\section*{Coma and the apparent position of a grating}

\textbf{Student:} A symmetric grating has a well-defined centre line. How can a lens aberration move its image by an amount that depends on the pitch? I would expect one common offset, which cancels when two gratings are compared.

\textbf{Lecturer:} The grating sends light through a few points of the pupil, and the pitch sets where those points lie. Coma gives each point its own phase. We need premises before we can compute the effect.

\begin{itemize}
\item A coherent plane wave of wavelength $\lambda$ falls normally, in air, on a grating of pitch $P$ along $x$. The grating is wide enough to be treated as periodic. The electric field is parallel to the lines, and the lens keeps it so.
\item The target is thin. Lines of width $P/2$ reflect with complex amplitude $r_\ell$, and spaces of width $P/2$ reflect with $r_s$, where $|r_\ell|\neq|r_s|$. The origin $x=0$ is the centre of a line.
\item The lens has numerical aperture $\mathrm{NA}$. The pupil radius $\rho$ is the sine of the ray angle at the target divided by $\mathrm{NA}$. The pupil transmits $\rho\le 1$ with unit amplitude and blocks the rest.
\item The time factor is $e^{-i\omega t}$, so an added optical path $W$ multiplies a wave by $e^{2\pi i W/\lambda}$.
\item Image positions are given on the scale and with the orientation of the target. A positive shift points towards $+x$.
\end{itemize}

The aberration is
\begin{equation}
W(\rho,\theta)=c\,(3\rho^3-2\rho)\cos\theta ,
\end{equation}
where $c$ is a length and $\theta$ is measured from the $+x$ direction. At $\rho=1$, $\theta=0$ the path error equals $c$.

\textbf{Student:} Why may you add the orders as scalars? The rays are steeply inclined.

\textbf{Lecturer:} All orders travel in the plane perpendicular to the lines, and by the first premise their electric fields are parallel to the lines. The fields are therefore parallel to each other, and their amplitudes add as complex numbers.

\subsection*{Which orders form the image}

\textbf{Lecturer:} Expand the reflected amplitude in a Fourier series:
\begin{equation}
r(x)=\sum_m a_m e^{2\pi i m x/P},\qquad
a_m=\frac1P\int_{-P/2}^{P/2} r(x)\,e^{-2\pi i m x/P}\,dx .
\end{equation}
Write $r(x)$ as the constant $r_s$ plus $r_\ell-r_s$ on the interval $|x|<P/4$. The constant contributes to $m=0$ alone, and the interval is symmetric, so the sine part of the integral vanishes. This gives
\begin{equation}
a_0=\frac{r_\ell+r_s}{2},\qquad
a_m=(r_\ell-r_s)\,\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0).
\end{equation}
Hence $a_{-1}=a_1=(r_\ell-r_s)/\pi$ and $a_{\pm2}=0$.

The grating equation at normal incidence is $\sin\alpha_m=m\lambda/P$. Order $m$ therefore crosses the pupil at the signed coordinate $m\rho_1$ on the $x$ axis, with
\begin{equation}
\rho_1=\frac{\lambda}{P\,\mathrm{NA}} .
\end{equation}
I now require
\begin{equation}
\frac13<\rho_1\le1 .
\end{equation}
The orders $m=\pm1$ pass, and all orders with $|m|\ge3$ are blocked. The orders $m=\pm2$ have zero amplitude. The image is formed by the orders $0$ and $\pm1$.

\textbf{Student:} Is the half-pitch line width really needed? Wouldn't $\rho_1\le1$ do, since you want the fundamental of the image and not its harmonics?

\textbf{Lecturer:} It would not do. The image is an intensity, so its fundamental collects the interference of every pair of neighbouring orders. If $a_2\neq0$ and $2\rho_1\le1$, orders 1 and 2 interfere as well, and their path difference is
\begin{equation}
W(2\rho_1,0)-W(\rho_1,0)=c\,(21\rho_1^3-2\rho_1).
\end{equation}
The pair formed by orders 0 and 1 has the path difference $c\,(3\rho_1^3-2\rho_1)$. The two contributions to the fundamental would carry different phases, and the resulting shift would depend on the ratio of the order amplitudes. With lines of half the pitch, the second contribution is absent.

\subsection*{The image and its shift}

\textbf{Lecturer:} Order $+1$ lies at $\theta=0$ and order $-1$ at $\theta=\pi$, both at radius $\rho_1$. Their path errors are $+W_1$ and $-W_1$, where
\begin{equation}
W_1=c\,(3\rho_1^3-2\rho_1).
\end{equation}
Order 0 lies at $\rho=0$, where $W=0$. With $\psi=2\pi W_1/\lambda$, the image amplitude is
\begin{align}
U(x)&=a_0+a_1e^{i(2\pi x/P+\psi)}+a_1e^{-i(2\pi x/P+\psi)}\nonumber\\
&=a_0+2a_1\cos\!\left(\frac{2\pi x}{P}+\psi\right).
\end{align}
Its squared modulus is the intensity. With $2\cos^2\beta=1+\cos2\beta$,
\begin{align}
I(x)={}&|a_0|^2+2|a_1|^2
+4\,\mathrm{Re}(a_1a_0^*)\cos\!\left(\frac{2\pi x}{P}+\psi\right)\nonumber\\
&+2|a_1|^2\cos\!\left(\frac{4\pi x}{P}+2\psi\right).
\end{align}

\textbf{Student:} What if the coefficient of the fundamental is zero? Then there is nothing to locate.

\textbf{Lecturer:} Insert the Fourier coefficients. In $(r_\ell-r_s)(r_\ell+r_s)^*$ the cross terms $r_\ell r_s^*-r_sr_\ell^*$ are purely imaginary, so
\begin{equation}
4\,\mathrm{Re}(a_1a_0^*)=\frac{2}{\pi}\left(|r_\ell|^2-|r_s|^2\right).
\end{equation}
This is nonzero because lines and spaces were assumed to reflect different powers. Its sign says whether the lines are bright or dark, and it doesn't contain $c$.

Now compare the fundamental with its form at $c=0$, which is proportional to $\cos(2\pi x/P)$. A shift by $s$ replaces $x$ by $x-s$, so
\begin{equation}
\frac{2\pi(x-s)}{P}=\frac{2\pi x}{P}+\psi
\quad\Longrightarrow\quad
s=-\frac{P\psi}{2\pi}=-\frac{P\,W_1}{\lambda}.
\end{equation}

\textbf{Student:} A periodic pattern shifted by a whole pitch looks the same. Why this value of $s$ and not $s+P$?

\textbf{Lecturer:} I choose the branch that goes continuously to $s=0$ as $c\to0$, and I require $|W_1|<\lambda/2$. Then $|s|<P/2$, and the shift is the displacement to the nearest equivalent position.

Take one factor $\rho_1$ out of $W_1$ and use $P\rho_1/\lambda=1/\mathrm{NA}$:
\begin{equation}
s(P)=-\frac{P\rho_1}{\lambda}\,c\,(3\rho_1^2-2)
=-\frac{c}{\mathrm{NA}}\,(3\rho_1^2-2).
\end{equation}
This is the pitch-dependent shift. No expansion in powers of $c$ was made.

\textbf{Student:} I would have used ray optics. A ray is displaced in proportion to the local slope of $W$. Isn't that the same thing?

\textbf{Lecturer:} Compare the two expressions. The local slope at $\rho_1$ would give
\begin{equation}
-\frac{1}{\mathrm{NA}}\left.\frac{\partial W}{\partial\rho}\right|_{\rho_1,\,\theta=0}
=-\frac{c}{\mathrm{NA}}\,(9\rho_1^2-2).
\end{equation}
Its pitch-dependent term is three times that of $s$. The fringe, however, comes from the interference of order 0 with orders $\pm1$, so its position is set by the finite path difference between $\rho=0$ and $\rho=\rho_1$:
\begin{equation}
s=-\frac{1}{\mathrm{NA}}\,\frac{W(\rho_1,0)-W(0,0)}{\rho_1}.
\end{equation}
This is the slope of the chord, not of the tangent.

\textbf{Student:} And if the microscope is slightly out of focus? That adds phase to the same two orders.

\textbf{Lecturer:} Defocus adds a phase that depends on $\rho$ alone, so orders $+1$ and $-1$ receive the same phase $\delta$ relative to order 0. In the image amplitude this replaces $a_1$ by $a_1e^{i\delta}$. The fundamental becomes
\begin{equation}
4\,\mathrm{Re}(a_1e^{i\delta}a_0^*)\cos\!\left(\frac{2\pi x}{P}+\psi\right).
\end{equation}
Its amplitude changes, but $\psi$ stays. Relative to the coma-free image at the same focus, the shift is still $s$, provided the new amplitude is nonzero.

\subsection*{Two pitches in one overlay target}

\textbf{Student:} So the common offset I had in mind is the part with the $-2$?

\textbf{Lecturer:} Yes. That part gives $+2c/\mathrm{NA}$ for every pitch in the permitted range. Put grating $a$ of pitch $P_a$ in one layer and grating $b$ of pitch $P_b$ in the other, side by side and separately imaged. Let both satisfy the premises, with the same $c$. Subtracting the shifts removes the common part:
\begin{align}
D&=s(P_a)-s(P_b)
=-\frac{3c}{\mathrm{NA}}\left(\rho_{1a}^2-\rho_{1b}^2\right)\nonumber\\
&=\frac{3c\lambda^2}{\mathrm{NA}^3}\left(\frac{1}{P_b^2}-\frac{1}{P_a^2}\right).
\end{align}
The second line follows from $\rho_1^2=\lambda^2/(P^2\mathrm{NA}^2)$. For equal pitches $D=0$. For $c>0$ and $P_b<P_a$, grating $a$ appears displaced towards $+x$ relative to grating $b$.

\textbf{Student:} Then the instrument reports $D$ as an overlay error. How could I tell it from a real displacement of the layers?

\textbf{Lecturer:} Let the true displacement of $a$ relative to $b$ be $d$. Moving a grating by $x_0$ multiplies $a_m$ by $e^{-2\pi i m x_0/P}$, which replaces $x$ by $x-x_0$ in the image. True displacement and coma shift therefore add, and the reading is
\begin{equation}
M_0=d+D .
\end{equation}
Now rotate the target by $180^\circ$ about the optical axis and keep the microscope fixed. The true displacement along the microscope's $x$ axis becomes $-d$. Each grating is symmetric about its own centre line, so its order amplitudes about that line are unchanged, and so is $D$:
\begin{equation}
M_{180}=-d+D .
\end{equation}
Half the sum and half the difference separate the two:
\begin{equation}
D=\frac{M_0+M_{180}}{2},\qquad d=\frac{M_0-M_{180}}{2}.
\end{equation}

\subsection*{One numerical case}

\textbf{Student:} Let me see it with numbers. Take a wavelength of 550~nm, a numerical aperture of 0.7, and pitches $P_a=2000$~nm and $P_b=1200$~nm.

\textbf{Lecturer:} We also need a coma coefficient. For this model microscope I take an assumed value $c=5$~nm. The first orders lie at
\begin{equation}
\rho_{1a}=0.393,\qquad \rho_{1b}=0.655.
\end{equation}
Both values lie between $1/3$ and $1$, as required.

\textbf{Student:} But the second order of the longer pitch lies at $2\rho_{1a}=0.786$. That is inside the pupil.

\textbf{Lecturer:} It is, and this is where the half-pitch lines matter: they make its amplitude zero. The third order would lie at $3\rho_{1a}=1.18$, outside the pupil. The path errors of the first orders have magnitudes $|W_{1a}|=3.02$~nm and $|W_{1b}|=2.34$~nm, both below $\lambda/2$, so the branch condition holds too.

The individual shifts are
\begin{equation}
s(P_a)=11.0\ \mathrm{nm},\qquad
s(P_b)=5.10\ \mathrm{nm},
\end{equation}
and the position of $a$ minus that of $b$ is
\begin{equation}
D=\frac{3c\lambda^2}{\mathrm{NA}^3}\left(\frac{1}{P_b^2}-\frac{1}{P_a^2}\right)
=5.88\ \mathrm{nm}.
\end{equation}

The plot below shows $s(P)$ across the permitted range of pitches, with $\lambda=550$~nm, $\mathrm{NA}=0.7$ and $c=5$~nm held fixed, and the common part $2c/\mathrm{NA}$ as a horizontal line. The shift is negative at the shortest pitches and rises towards the common part as the pitch grows, without reaching it in this range. The difference in height of the curve at the two marked pitches is $D$.

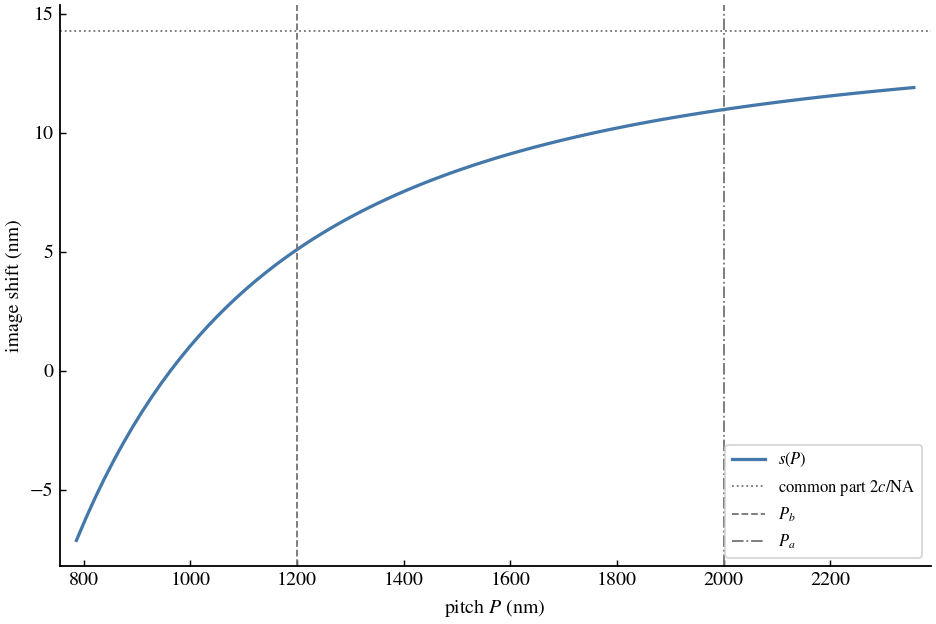

\textbf{Student:} So with perfectly aligned layers, $d=0$, this model instrument reports 5.88~nm, and it reports the same value with the same sign after the target is rotated.

\textbf{Lecturer:} Yes. Half the difference of the two readings is then zero, which is the true displacement.